## Hole radius that forbids avalanche growth at every pressure

### Premises and conventions

A straight cylindrical hole has radius $R$ and its axis along $z$. The direction of $+z$ is that of the electron drift, so the electric field points along $-z$; $E>0$ denotes its magnitude. The electron density is $n(r,\varphi,z,t)$, the mobility is $\mu>0$, the drift speed is $w=\mu E$, and $D$ is the coefficient of transverse diffusion. The letter $e$ is the base of natural logarithms. The derivation uses these premises.

1. The field is uniform, constant in time and unaffected by the charges in the hole. The gas is uniform, with pressure $p$ and a fixed temperature.
2. The electron flux is $\boldsymbol\Gamma = w n\,\hat{\mathbf z} - D\nabla_\perp n$, where $\nabla_\perp$ acts in the cross-section. Axial diffusion is neglected.
3. Ionization creates $\alpha w n$ electrons per unit volume and time, with
$$\alpha(p)=A\,p\,e^{-Bp/E},$$
where $A$ and $B$ are positive constants. There is no other source or loss in the volume.
4. The wall absorbs every electron and releases none, which is expressed by $n=0$ at $r=R$.
5. The ratio $u=D/\mu$, a voltage, has the same value at all pressures considered.
6. The hole is long: its ends do not alter the transport inside it.

The field $E$ is held fixed while $p$ is varied. The mobility may depend on $p$.

Avalanche growth means that the number of electrons in a drifting slice increases without bound as the distance travelled increases. The task is to find the radii for which this happens at no pressure.

### Equation for a drifting slice

Conservation of electrons reads $\partial n/\partial t+\nabla\cdot\boldsymbol\Gamma=\alpha w n$. With the flux of premise 2 it becomes

$$\frac{\partial n}{\partial t}+w\frac{\partial n}{\partial z}=\alpha w n+D\nabla_\perp^2 n .$$

Follow the slice that is at $z_0$ at time $t_0$ and moves with speed $w$. After a travelled distance $s$ its density is

$$f(r,\varphi,s)=n\!\left(r,\varphi,z_0+s,t_0+\frac{s}{w}\right).$$

By the chain rule, $\partial f/\partial s=\partial n/\partial z+(1/w)\,\partial n/\partial t$. Division of the conservation equation by $w$, together with $D/w=D/(\mu E)=u/E$, gives

$$\frac{\partial f}{\partial s}=\alpha f+\frac{u}{E}\nabla_\perp^2 f,\qquad f(R,\varphi,s)=0 .$$

The mobility has dropped out. The pressure now enters through $\alpha$ alone.

### The fundamental profile

Seek a solution $f=\psi(r)\,h(s)$ that is independent of $\varphi$. Substitution and division by $\psi h$ yield

$$\frac{h'}{h}-\alpha=\frac{u}{E}\,\frac{\nabla_\perp^2\psi}{\psi}.$$

The left side depends on $s$ and the right side on $r$, so both are constant. Write $\nabla_\perp^2\psi=-k^2\psi$. The constant has this sign because multiplication by $\psi$ and integration over the cross-section, with $\psi(R)=0$, give $\int|\nabla_\perp\psi|^2dS=k^2\int\psi^2dS$. In polar coordinates,

$$\psi''+\frac1r\psi'+k^2\psi=0 .$$

This is Bessel's equation of order zero. Its solution that stays finite on the axis is $J_0(kr)$, up to a factor. The wall condition requires $kR$ to be a zero of $J_0$. The density must not be negative, so $J_0(kr)$ may not change sign inside the hole, and $kR$ is the first zero $j$, whose value is 2.405. Hence

$$\psi(r)=J_0(kr),\qquad k=\frac{j}{R},\qquad h(s)=h(0)\,e^{\gamma s},$$

$$\gamma=\alpha-\beta,\qquad \beta=\frac{u}{E}\,\frac{j^2}{R^2}.$$

The quantity $\beta$ is the wall loss per unit length of drift. A slice with the fundamental profile grows if $\gamma>0$ and decays if $\gamma<0$. It remains to show that the sign of $\gamma$ decides the matter for other seeds too.

### The sign of $\gamma$ decides for any seed

Let the seed $f(r,\varphi,0)$ be smooth, nonnegative, not identically zero, and zero at the wall. The number of electrons per unit length of the slice is $N(s)=\int f\,dS$.

**Growth when $\gamma>0$.** Define $P(s)=\int\psi f\,dS$. Since $\psi$ and $f$ both vanish at the wall, Green's identity gives

$$\int\psi\nabla_\perp^2f\,dS=\int f\nabla_\perp^2\psi\,dS=-k^2P .$$

The slice equation then gives

$$\frac{dP}{ds}=\alpha P-\frac{u}{E}k^2P=\gamma P,\qquad P(s)=P(0)\,e^{\gamma s}.$$

Inside the hole $0<\psi\le1$: positivity holds because $kr<j$, and the upper bound follows from $J_0(x)=\frac1\pi\int_0^\pi\cos(x\sin\theta)\,d\theta$. Therefore $P(0)>0$ and $N(s)\ge P(s)=P(0)e^{\gamma s}$. If $\gamma>0$, the number grows without bound.

**No growth when $\gamma\le0$.** A lower bound on the gradient of $f$ is needed. Write $f=\psi v$, which is possible because $\psi>0$ inside the hole. Expansion of the square gives

$$|\nabla_\perp f|^2=v^2|\nabla_\perp\psi|^2+2v\psi\,\nabla_\perp v\cdot\nabla_\perp\psi+\psi^2|\nabla_\perp v|^2 .$$

The product rule gives

$$\nabla_\perp\cdot(v^2\psi\nabla_\perp\psi)=v^2|\nabla_\perp\psi|^2+2v\psi\,\nabla_\perp v\cdot\nabla_\perp\psi+v^2\psi\nabla_\perp^2\psi .$$

Subtract the second line from the first and use $\nabla_\perp^2\psi=-k^2\psi$:

$$|\nabla_\perp f|^2=\nabla_\perp\cdot(v^2\psi\nabla_\perp\psi)+k^2f^2+\psi^2|\nabla_\perp v|^2 .$$

Integrate over a disc of radius $R-\delta$ and let $\delta\to0$. The divergence becomes a boundary integral of $v^2\psi\psi'=f^2\psi'/\psi$. Near the wall $f$ is at most of order $\delta$. The function $\psi$ is of order $\delta$ exactly, because $\psi'(R)\ne0$: if $\psi$ and $\psi'$ both vanished at $R$, the second-order equation would make $\psi$ zero everywhere. The boundary integral is thus of order $\delta$ and vanishes in the limit. Since $\psi^2|\nabla_\perp v|^2\ge0$,

$$\int|\nabla_\perp f|^2dS\ \ge\ k^2\int f^2dS .$$

Now let $Q(s)=\int f^2dS$. Multiply the slice equation by $2f$, integrate over the cross-section, and integrate the diffusion term by parts with $f=0$ at the wall:

$$\frac{dQ}{ds}=2\alpha Q-\frac{2u}{E}\int|\nabla_\perp f|^2dS\ \le\ 2\left(\alpha-\frac{u}{E}k^2\right)Q=2\gamma Q .$$

Hence $Q(s)\le Q(0)e^{2\gamma s}$. The Cauchy–Schwarz inequality, applied to the product of $f$ and 1 on a disc of area $\pi R^2$, gives

$$N(s)\le\sqrt{\pi R^2\,Q(s)}\le R\sqrt{\pi Q(0)}\;e^{\gamma s}.$$

If $\gamma<0$, the number tends to zero with travelled distance. If $\gamma=0$, it stays bounded. Avalanche growth therefore occurs if and only if $\gamma>0$.

The bound does not require $N$ to fall from the start. A seed that vanishes in a layer next to the wall has no wall flux at $s=0$, so its number first rises at the rate $\alpha N$.

### The most dangerous pressure

By premise 5, $\beta$ does not depend on $p$. The largest $\gamma$ over all pressures is therefore found at the largest $\alpha$. Introduce $x=Bp/E$, so that

$$\alpha=\frac{AE}{B}\,x\,e^{-x},\qquad \frac{d\alpha}{dx}=\frac{AE}{B}(1-x)\,e^{-x}.$$

The derivative is positive for $x<1$ and negative for $x>1$. The maximum lies at $x=1$:

$$p_*=\frac{E}{B},\qquad \alpha_{\max}=\frac{AE}{eB}.$$

### The critical radius

Decay at every pressure requires $\alpha_{\max}<\beta$, and this is also sufficient:

$$\frac{AE}{eB}<\frac{u}{E}\,\frac{j^2}{R^2}.$$

Multiplication by the positive quantity $eBR^2/(AE)$ gives $R^2<j^2eBu/(AE^2)$. With the positive root,

$$\boxed{\,R<R_c,\qquad R_c=\frac{j}{E}\sqrt{e\,\frac{B}{A}\,u}\,}$$

The ratio $B/A$ is a voltage, as is $u$, so the square root is a voltage and $R_c$ is a length. At $R=R_c$ the exponent $\gamma$ is zero at $p_*$ and negative at every other pressure; growth is still absent, but decay at $p_*$ is lost.

If a voltage $V$ falls uniformly along a hole of length $L$, then $E=V/L$, and the condition becomes a limit on the voltage:

$$V<j\,\frac{L}{R}\sqrt{e\,\frac{B}{A}\,u}.$$

### The pressure window of a wider hole

The definition of $R_c$ gives $\beta=\alpha_{\max}(R_c/R)^2$. The exponent can thus be written as

$$\gamma=\frac{AE}{eB}\left[x\,e^{1-x}-\left(\frac{R_c}{R}\right)^2\right],\qquad x=\frac{Bp}{E}.$$

The function $x e^{1-x}$ rises from 0 at $x=0$ to 1 at $x=1$ and then falls towards 0. For $R>R_c$ the equation

$$x\,e^{1-x}=\left(\frac{R_c}{R}\right)^2$$

therefore has two roots, $x_1<1<x_2$. Growth occurs for $x_1E/B<p<x_2E/B$ and at no other pressure. As $R$ decreases to $R_c$, both roots approach 1 and the window closes at $p_*$.

### Two premises relaxed

**Pressure-dependent $u$.** Suppose that $u$ varies with pressure but satisfies $u(p)\ge u_0>0$ at all pressures considered. Then $\beta(p)\ge u_0j^2/(ER^2)$. The condition $R<R_c$, evaluated with $u_0$, makes this lower bound exceed $\alpha_{\max}$. It is then sufficient for decay at all these pressures.

**Axial diffusion.** Add a term $D_L\,\partial^2n/\partial z^2$, with constant $D_L>0$, to the right side of the conservation equation. Consider a packet in an infinitely long hole whose density and axial gradient vanish as $z\to\pm\infty$. Integration over $z$ removes both the drift term and the axial diffusion term. The integrated density $M(r,\varphi,t)=\int n\,dz$ obeys

$$\frac{\partial M}{\partial t}=\alpha wM+D\nabla_\perp^2M .$$

With $s=wt$ this is the slice equation. The total number of electrons in the packet therefore has the same exponent $\gamma$ and the same critical radius.

### Numerical illustration: a chuck hole filled with helium

Consider a model gas hole in a wafer chuck, of length 5 mm and radius 0.2 mm, filled with helium. A voltage of 500 V falls uniformly along it, so $E$ is 100 V/mm. The gas is represented by the assumed parameters $A$ = 2 m⁻¹ Pa⁻¹, $B$ = 25 V m⁻¹ Pa⁻¹ and $u$ = 5 V. The results belong to this model.

The critical radius is

$R_c$ = 0.313 mm.

The hole is narrower than this, so the model allows avalanche growth at no pressure. The most dangerous pressure is $p_*$ = 4000 Pa. There the ionization coefficient is 2.94 mm⁻¹ and the wall loss $\beta$ is 7.23 mm⁻¹. Their difference is $\gamma$ = −4.29 mm⁻¹. Over the length of the hole, a slice with the fundamental profile has its electron number multiplied by 4.93 × 10⁻¹⁰. Without the wall loss the factor would be 2.46 × 10⁶.

Now widen the hole to a radius of 0.4 mm at the same field. This exceeds $R_c$, and a window of growth opens. The roots of the window equation are $x_1$ = 0.307 and $x_2$ = 2.34, which correspond to pressures from 1230 Pa to 9340 Pa. At $p_*$ the exponent is now 1.14 mm⁻¹, and the fundamental profile gains a factor of 293 over the length of the hole.

The curve of $\alpha$ against pressure has a single maximum, which the horizontal line of the wall loss $\beta$ for $R=R_c$ just touches. Both quantities are plotted for the model gas with the above $A$, $B$ and $u$, at the fixed field $E$ = 100 V/mm. The loss line for a radius of 0.2 mm lies above the curve at every pressure, whereas the line for 0.4 mm cuts it at the two ends of the growth window.

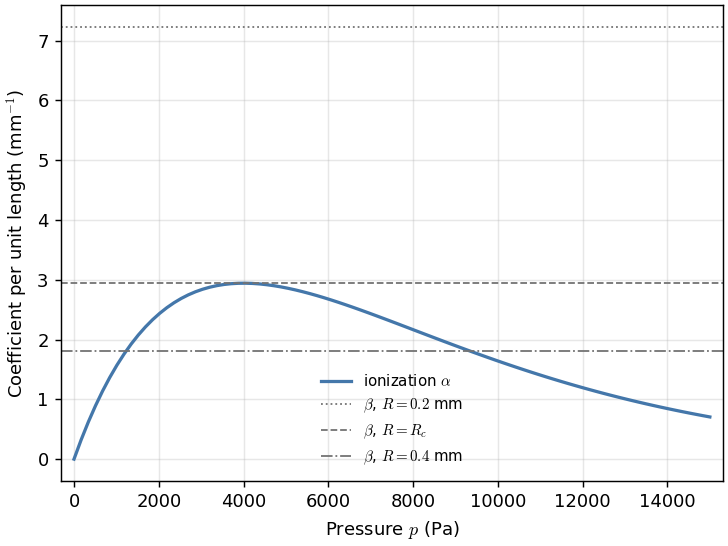

